# Coherent and incoherent resonance fluorescence and the Heitler limit

A driven two-level emitter radiates a mean field, phase-locked to the drive, and fluctuations about that mean. We derive the photon rate in each part, then the spectrum at weak drive.

## 1. Premises and conventions

1. **Emitter.** Two levels $|g\rangle$, $|e\rangle$ are separated by a fixed energy $\hbar\omega_0$. Write $\sigma=|g\rangle\langle e|$ and $N=\sigma^\dagger\sigma$, so that $\sigma^2=0$.
2. **Drive.** A classical field of frequency $\omega_L$ couples to the dipole with Rabi frequency $\Omega$, real and constant up to Section 6. The detuning is $\Delta=\omega_L-\omega_0$. We take $\Omega$, $|\Delta|$ and the damping rates to be much smaller than $\omega_0$, make the rotating-wave approximation and work in the frame rotating at $\omega_L$.
3. **Damping.** The reservoirs are Markovian, with rates independent of the drive. The population decays by spontaneous emission into the vacuum at the rate $\Gamma=1/T_1$ and by no other channel. Pure dephasing acts at the rate $\gamma_\varphi\ge0$.
4. **Detection.** The detected modes contain no laser light. Their positive-frequency field is a vacuum term plus a term proportional to $\sigma$ at the retarded time (source-field relation). The vacuum term drops out of normally ordered averages. Summed over directions and normalised to photon flux, the source term is $\sqrt\Gamma\,\sigma$.
5. **Stationarity.** The drive has been on long enough for transients to have decayed.

Premises 1–3 give the Hamiltonian and the master equation

$$H=-\hbar\Delta N+\frac{\hbar\Omega}{2}(\sigma+\sigma^\dagger),$$

$$\dot\rho=-\frac{i}{\hbar}[H,\rho]+\Gamma\,\mathcal D[\sigma]\rho+2\gamma_\varphi\,\mathcal D[N]\rho, \tag{1}$$

where $\mathcal D[A]\rho=A\rho A^\dagger-\tfrac12(A^\dagger A\rho+\rho A^\dagger A)$. Define

$$\gamma_2=\frac1{T_2}=\frac\Gamma2+\gamma_\varphi,\qquad \eta=\frac{T_2}{2T_1}=\frac{\Gamma}{\Gamma+2\gamma_\varphi}.$$

Then $0<\eta\le1$. Purely radiative damping means $\gamma_\varphi=0$, that is $\eta=1$.

Frequencies are angular, and $\nu=\omega-\omega_L$ is the offset of the emitted light from the laser. By premise 4 and the Wiener–Khinchin theorem the photon flux per unit $\nu$ is

$$S(\nu)=\frac{\Gamma}{2\pi}\int_{-\infty}^{\infty}G(\tau)\,e^{i\nu\tau}\,d\tau,\qquad G(\tau)=\langle\sigma^\dagger(t)\,\sigma(t+\tau)\rangle. \tag{2}$$

Stationarity gives $G(-\tau)=G(\tau)^*$. Integration over $\nu$ gives the total scattering rate $R=\Gamma G(0)=\Gamma\langle N\rangle$.

## 2. Steady state

Let $\beta=\langle\sigma\rangle=\rho_{eg}$ and $n=\langle N\rangle=\rho_{ee}$, with $\rho_{gg}=1-n$. In the $eg$ element of (1), the commutator contributes $i\Delta\beta+\tfrac{i}{2}\Omega(\rho_{ee}-\rho_{gg})$, and the two dissipators contribute $-\Gamma\beta/2$ and $-\gamma_\varphi\beta$. In the $ee$ element the dephasing term vanishes. The optical Bloch equations follow:

$$\dot\beta=(i\Delta-\gamma_2)\beta+\frac{i\Omega}{2}(2n-1), \tag{3}$$

$$\dot n=-\Gamma n+\frac{i\Omega}{2}(\beta-\beta^*)=-\Gamma n-\Omega\,\mathrm{Im}\,\beta. \tag{4}$$

Set $\dot\beta=0$ in (3):

$$\beta=-\frac{i\Omega T_2}{2}\,\frac{1-2n}{1-i\Delta T_2},\qquad \mathrm{Im}\,\beta=-\frac{\Omega T_2}{2}\,\frac{1-2n}{1+\Delta^2T_2^2}.$$

Insert this in (4) with $\dot n=0$. The result is $n=\tfrac s2(1-2n)$, with the **saturation parameter**

$$s=\frac{\Omega^2T_1T_2}{1+\Delta^2T_2^2}. \tag{5}$$

Hence $1-2n=1/(1+s)$, and

$$n=\frac{s}{2(1+s)},\qquad \beta=-\frac{i\Omega T_2}{2(1-i\Delta T_2)(1+s)}. \tag{6}$$

Take the squared modulus and eliminate $\Omega^2$ with (5):

$$|\beta|^2=\frac{\Omega^2T_2^2}{4(1+\Delta^2T_2^2)(1+s)^2}=\frac\eta2\,\frac{s}{(1+s)^2}. \tag{7}$$

## 3. The mean dipole gives the elastic line

Split the operators into mean and fluctuation, $\sigma=\beta+\tilde\sigma$ and $N=n+\tilde N$. The cross terms in $G$ vanish because $\langle\tilde\sigma\rangle=0$, so

$$G(\tau)=|\beta|^2+u(\tau),\qquad u(\tau)=\langle\tilde\sigma^\dagger(t)\,\tilde\sigma(t+\tau)\rangle.$$

To identify $|\beta|^2$ with the whole elastic weight, we must show that $u$ contains no undamped part. Introduce two further correlators,

$$v(\tau)=\langle\tilde\sigma^\dagger(t)\,\tilde\sigma^\dagger(t+\tau)\rangle,\qquad w(\tau)=\langle\tilde\sigma^\dagger(t)\,\tilde N(t+\tau)\rangle.$$

The quantum regression theorem applies by premise 3. For $\tau\ge0$, the functions $u,v,w$ therefore obey the same equations as the deviations of $\beta,\beta^*,n$ from their steady values. These are the homogeneous parts of (3), its conjugate and (4):

$$\begin{aligned}u'&=(i\Delta-\gamma_2)u+i\Omega w,\\ v'&=(-i\Delta-\gamma_2)v-i\Omega w,\\ w'&=-\Gamma w+\tfrac{i}{2}\Omega(u-v).\end{aligned} \tag{8}$$

A prime denotes $d/d\tau$. Since $\sigma^\dagger\sigma^\dagger=0$ and $\sigma^\dagger N=0$, the initial values are

$$u(0)=n-|\beta|^2,\qquad v(0)=-\beta^{*2},\qquad w(0)=-\beta^*n. \tag{9}$$

Consider $Q=|u|^2+|v|^2+2|w|^2$. The detuning rotates the phases of $u$ and $v$ and does not enter $Q'$. The drive contributes $2\Omega\,\mathrm{Re}[\,i(u-v)^*w+iw^*(u-v)]$, which vanishes because the bracket is $i$ times a real number. What remains is

$$Q'=-2\gamma_2\left(|u|^2+|v|^2\right)-4\Gamma|w|^2\le-2\min(\gamma_2,\Gamma)\,Q.$$

So $u$ decays at least exponentially, for any $\Omega$ and $\Delta$. The same estimate applies to the deviations of $\beta,\beta^*,n$, so every initial state relaxes to (6).

An absolutely integrable function has a bounded, continuous Fourier transform. Thus (2) becomes

$$S(\nu)=\Gamma|\beta|^2\,\delta(\nu)+S_{\rm inc}(\nu),\qquad S_{\rm inc}(\nu)=\frac\Gamma\pi\,\mathrm{Re}\,\hat u(-i\nu), \tag{10}$$

where $\hat u(z)=\int_0^\infty u(\tau)e^{-z\tau}d\tau$. The first term is the **coherent** (elastic) line at the laser frequency, of weight $R_{\rm coh}=\Gamma|\beta|^2$. The second is the **incoherent** (inelastic) continuum, of weight $R_{\rm inc}=\Gamma u(0)=\Gamma(n-|\beta|^2)$.

## 4. Rates and fractions

From (6) and (7), the total rate and the coherent fraction $f=R_{\rm coh}/R$ are

$$\boxed{R=\frac{1}{2T_1}\,\frac{s}{1+s},\qquad f=\frac{|\langle\sigma\rangle|^2}{\langle\sigma^\dagger\sigma\rangle}=\frac{T_2}{2T_1}\,\frac1{1+s}.} \tag{11}$$

The incoherent fraction is $1-f$. The two partial rates are

$$R_{\rm coh}=\frac\Gamma2\,\frac{\eta s}{(1+s)^2},\qquad R_{\rm inc}=\frac\Gamma2\,\frac{(1-\eta)s+s^2}{(1+s)^2}. \tag{12}$$

Consequences:

- Drive strength and detuning enter through the single combination $s$. At fixed $\Omega$, detuning raises $f$ and lowers $R$.
- The derivative of $s/(1+s)^2$ is $(1-s)/(1+s)^3$. So $R_{\rm coh}$ peaks at $s=1$ for any $\eta$, with the value $\eta\Gamma/8$. It is also unchanged under $s\to1/s$.
- For $s\to\infty$, $R\to\Gamma/2$ while $R_{\rm coh}\simeq\eta\Gamma/(2s)$. The mean dipole is proportional to the population difference $1-2n$, which saturation removes.
- $R_{\rm inc}$ has a dephasing term, proportional to $(1-\eta)s$, and a saturation term, proportional to $s^2$. They are equal at $s=1-\eta$.
- For $s\to0$, $f\to\eta$. Weakening the drive does not remove the incoherent fraction due to dephasing.

Equation (11) gives $s=\eta/f-1$. Eliminating $s$ shows the coherent rate available at a prescribed fraction $f<\eta$:

$$R_{\rm coh}=\frac\Gamma2\,f\left(1-\frac f\eta\right). \tag{13}$$

For purely radiative damping, $s=2\Omega^2/(\Gamma^2+4\Delta^2)$ and (12) reduces to

$$\boxed{R_{\rm coh}=\frac\Gamma2\,\frac{s}{(1+s)^2},\qquad R_{\rm inc}=\frac\Gamma2\,\frac{s^2}{(1+s)^2}.} \tag{14}$$

Here $R_{\rm inc}/R_{\rm coh}=s$. The two rates cross at the maximum of $R_{\rm coh}$, where each is $\Gamma/8$.

## 5. The Heitler limit for a monochromatic drive

The **Heitler limit** is $s\ll1$ with $\eta=1$. To leading order, (14) gives

$$R_{\rm coh}\simeq\frac{\Gamma s}{2}=\frac{\Gamma\Omega^2}{\Gamma^2+4\Delta^2},\qquad R_{\rm inc}\simeq\frac{\Gamma s^2}{2}.$$

All but a fraction $s/(1+s)$ of the light lies in the delta line at $\omega_L$. The natural width $\Gamma$ appears as the full width at half maximum (FWHM) of the scattering rate as a function of $\Delta$. It does not broaden the elastic line.

The light is nevertheless not in a coherent state. Since $\sigma^2=0$, the equal-time coincidence rate $\Gamma^2\langle\sigma^\dagger\sigma^\dagger\sigma\sigma\rangle$ vanishes at every $s$, whereas a coherent state of flux $R$ gives $R^2$.

**Shape of the incoherent remainder.** Take $\Delta=0$ and, for the moment, any $\eta$ and $s$. Then $\beta=-ia$ with $a=\Omega T_2/[2(1+s)]$. By (8) and (9), the sum $u+v$ starts at $n$ and decays as $e^{-\gamma_2\tau}$. The difference $m=u-v$ obeys

$$m'=-\gamma_2m+2i\Omega w,\qquad w'=-\Gamma w+\tfrac i2\Omega m,$$

with $m(0)=n-2a^2$ and $w(0)=-ian$. The Laplace transforms satisfy

$$(z+\gamma_2)\hat m-2i\Omega\hat w=n-2a^2,\qquad (z+\Gamma)\hat w-\tfrac i2\Omega\hat m=-ian.$$

Eliminate $\hat w$ and use $u=\tfrac12[(u+v)+m]$:

$$\hat u(z)=\frac12\left[\frac{n}{z+\gamma_2}+\frac{(z+\Gamma)(n-2a^2)+2\Omega an}{(z+\gamma_2)(z+\Gamma)+\Omega^2}\right]. \tag{15}$$

Now set $\eta=1$. Then $\gamma_2=\Gamma/2$, $\Omega^2=s\Gamma^2/2$, $a^2=n/(1+s)$ and $2\Omega a=\Gamma s/(1+s)$. Over a common denominator,

$$\hat u(z)=\frac{ns}{1+s}\,\frac{(z+\Gamma)^2+\Omega^2/2}{(z+\Gamma/2)\left[(z+\Gamma/2)(z+\Gamma)+\Omega^2\right]}.$$

To leading order in $s$ this is $\tfrac12s^2(z+\Gamma)/(z+\Gamma/2)^2$. Put $z=-i\nu$ and take the real part as in (10):

$$S_{\rm inc}(\nu)\simeq\frac{s^2}{8\pi}\,\frac{\Gamma^4}{(\nu^2+\Gamma^2/4)^2}. \tag{16}$$

This squared Lorentzian has the area $\Gamma s^2/2$, in agreement with (14). Its FWHM is $\Gamma\sqrt{\sqrt2-1}$, or 0.644 $\Gamma$. As $s\to0$ the continuum keeps its width, and its share of the light goes to zero.

## 6. Weak drive with a finite laser linewidth

Let the Rabi frequency be a complex stationary random process $\Omega(t)$, independent of the reservoirs, with $|\Omega(t)|^2T_1T_2\ll1$. The coupling becomes $\tfrac\hbar2[\Omega(t)\sigma^\dagger+\Omega^*(t)\sigma]$. An overbar denotes the average over the laser noise, and (2) is applied to $\overline G$. Define the laser spectrum by

$$L(\nu)=\frac1{2\pi}\int_{-\infty}^\infty\overline{\Omega^*(t)\,\Omega(t+\tau)}\;e^{i\nu\tau}\,d\tau.$$

We keep $\eta$ and $\Delta$ general and calculate $\overline G$ to second order in the drive. For each realisation of the noise, $G=\beta^*(t)\beta(t+\tau)+u$.

**Mean dipole.** Since $n$ is of second order, the Bloch equations reduce to

$$\dot\beta=(i\Delta-\gamma_2)\beta-\tfrac i2\Omega(t),\qquad \dot n=-\Gamma n+\tfrac i2\left(\Omega^*\beta-\Omega\beta^*\right). \tag{17}$$

The first equation is a linear filter. A component $e^{-i\nu t}$ of the drive appears in $\beta$ multiplied by $-\tfrac i2/[\gamma_2-i(\nu+\Delta)]$. The spectrum of $\beta$ is $L(\nu)$ times the squared modulus of this factor.

**Weight of the fluctuations.** The first of equations (17) gives

$$\frac{d|\beta|^2}{dt}=-2\gamma_2|\beta|^2+\tfrac i2\left(\Omega^*\beta-\Omega\beta^*\right).$$

Subtract this from the second. The drive terms cancel, and $q=n-|\beta|^2$ obeys

$$\dot q=-\Gamma q+2\gamma_\varphi|\beta|^2.$$

The stationary average is $\Gamma\bar q=2\gamma_\varphi\overline{|\beta|^2}$. Hence $\overline{|\beta|^2}=\eta\bar n$ and $\bar q=(1-\eta)\bar n$. The part that follows the drive has the fraction $\eta$ for any laser spectrum.

**Spectrum of the fluctuations.** By (9), $u$ and $v$ start at second order and $w$ at third order, and (8) preserves these orders. The term $i\Omega w$ in $u'$ is therefore of fourth order and is dropped. This leaves $u=q(t)\,e^{(i\Delta-\gamma_2)\tau}$ for $\tau\ge0$, whose transform is a Lorentzian of half-width $\gamma_2$ centred at $\nu=-\Delta$.

Add the two parts, with $R=\Gamma\bar n$:

$$\boxed{S(\nu)=\frac\Gamma4\,\frac{L(\nu)}{(\nu+\Delta)^2+\gamma_2^2}+(1-\eta)R\,\frac{\gamma_2/\pi}{(\nu+\Delta)^2+\gamma_2^2}.} \tag{18}$$

The first term, of weight $\eta R$, is the laser spectrum filtered by the response of the emitter. The second is a line at $\omega=\omega_0$ with FWHM $2/T_2$, and it vanishes for $\eta=1$.

**Lorentzian laser.** Take a drive of constant modulus $\Omega$ with a diffusing phase, so that its correlation function is $\Omega^2e^{-b|\tau|}$. Then $L(\nu)=\Omega^2(b/\pi)/(\nu^2+b^2)$, with FWHM $2b$. The integral of the first term of (18) is a convolution of two Lorentzians, whose half-widths add. Equating it to $\eta R$ gives

$$R=\frac{\Omega^2}{2}\,\frac{\gamma_2+b}{(\gamma_2+b)^2+\Delta^2}.$$

For $b\to0$ this is $\Gamma s/2$, the weak-drive form of (11).

At $\Delta=0$ the first term of (18) falls to half its peak value at $\nu=\pm\nu_h$, where

$$\left(1+\frac{\nu_h^2}{b^2}\right)\left(1+\frac{\nu_h^2}{\gamma_2^2}\right)=2.$$

The positive root of this quadratic in $\nu_h^2$ is

$$\nu_h^2=\frac{2b^2\gamma_2^2}{b^2+\gamma_2^2+\sqrt{(b^2+\gamma_2^2)^2+4b^2\gamma_2^2}}. \tag{19}$$

For $bT_2\ll1$, expansion gives $\nu_h\simeq b\,(1-b^2T_2^2)$. Since (19) is symmetric in $b$ and $\gamma_2$, the opposite case $bT_2\gg1$ gives $\nu_h\simeq\gamma_2$.

The scattered light thus takes the laser linewidth when the drive is weak, the damping is purely radiative and the laser is narrow compared with $2/T_2$. With pure dephasing, the fraction $\eta$ does so.

**Range of validity.** Equations (10)–(13) hold at any $s$ and $\Delta$ within premises 1–5, and (14) needs $\eta=1$ as well. Equation (15) needs $\Delta=0$, and (16) needs $\Delta=0$, $\eta=1$ and $s\ll1$. Equation (18) holds to second order in a stationary drive. Equation (19) adds a Lorentzian laser spectrum and $\Delta=0$.

## 7. Numerical illustration: a quantum dot

Model a charge-stabilised InGaAs/GaAs dot by premises 1–5, with the stabilisation represented by a constant $\omega_0$. Take $T_1$ = 0.7 ns, an assumed coherence time $T_2$ = 1.3 ns, and $\Delta=0$. All results below belong to this model.

The parameters give $\eta$ = 0.929, a pure dephasing time $1/\gamma_\varphi$ = 18.2 ns and a natural width $\Gamma/2\pi$ = 227 MHz. For a monochromatic drive, (5), (11) and (12) give:

| $s$ | $\Omega/2\pi$ (MHz) | $R$ (s⁻¹) | $R_{\rm coh}$ (s⁻¹) | $R_{\rm inc}$ (s⁻¹) | $f$ | $f$ if $\eta=1$ |
|---|---|---|---|---|---|---|
| 0.01 | 16.7 | 7.07 × 10⁶ | 6.50 × 10⁶ | 5.70 × 10⁵ | 0.919 | 0.990 |
| 0.1 | 52.8 | 6.49 × 10⁷ | 5.48 × 10⁷ | 1.01 × 10⁷ | 0.844 | 0.909 |
| 1 | 167 | 3.57 × 10⁸ | 1.66 × 10⁸ | 1.91 × 10⁸ | 0.464 | 0.500 |
| 10 | 528 | 6.49 × 10⁸ | 5.48 × 10⁷ | 5.95 × 10⁸ | 0.0844 | 0.0909 |

The third row is the maximum of the coherent rate, $\eta\Gamma/8$. The second and fourth rows have the same coherent rate, by the symmetry $s\to1/s$. The dephasing and saturation terms of $R_{\rm inc}$ are equal at $s$ = 0.0714, so dephasing supplies the larger part in the first row and saturation in the other three.

The plot below shows the rates (11) and (12) against $s$ for $T_1$ = 0.7 ns and $\eta$ = 0.929, together with $R_{\rm inc}$ for purely radiative damping at the same $T_1$. For $s\ll1-\eta$, dephasing makes $R_{\rm inc}$ linear in $s$, so it runs parallel to $R_{\rm coh}$ on the logarithmic axes, whereas for $\eta=1$ it vanishes as $s^2$ and gives the Heitler limit. Beyond $s=1$ the coherent rate falls, and the incoherent part carries the total towards $\Gamma/2$.

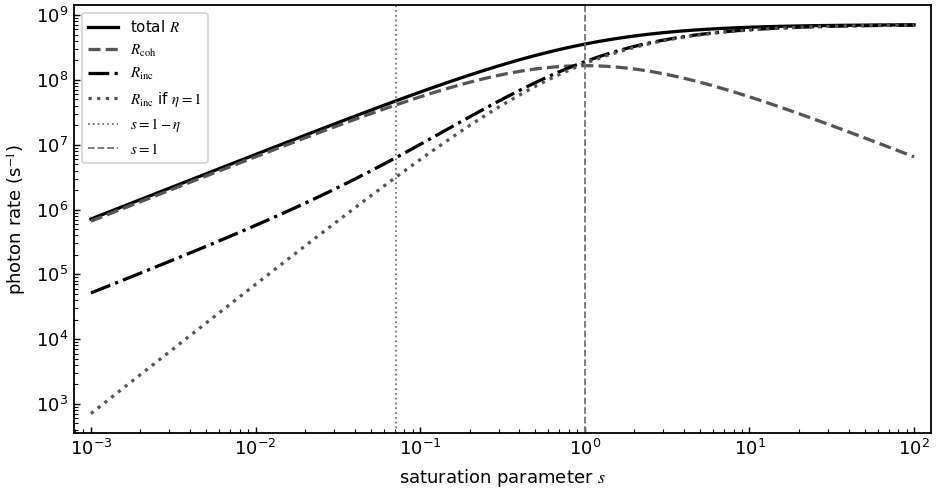

A coherent fraction of at least 0.9 requires $s\le$ 0.0317. By (13), the coherent rate at this bound is 1.98 × 10⁷ s⁻¹.

Finally, give the laser an assumed Lorentzian FWHM of $2b/2\pi$ = 1 MHz, so that $bT_2$ = 0.00408, and take the weak-drive limit (18). The part that follows the laser carries 92.9 % of the photons. By (19), its width is below the laser's by a relative amount of 1.7 × 10⁻⁵. The remaining 7.1 % form a line at the transition frequency with a FWHM of $1/(\pi T_2)$ = 245 MHz.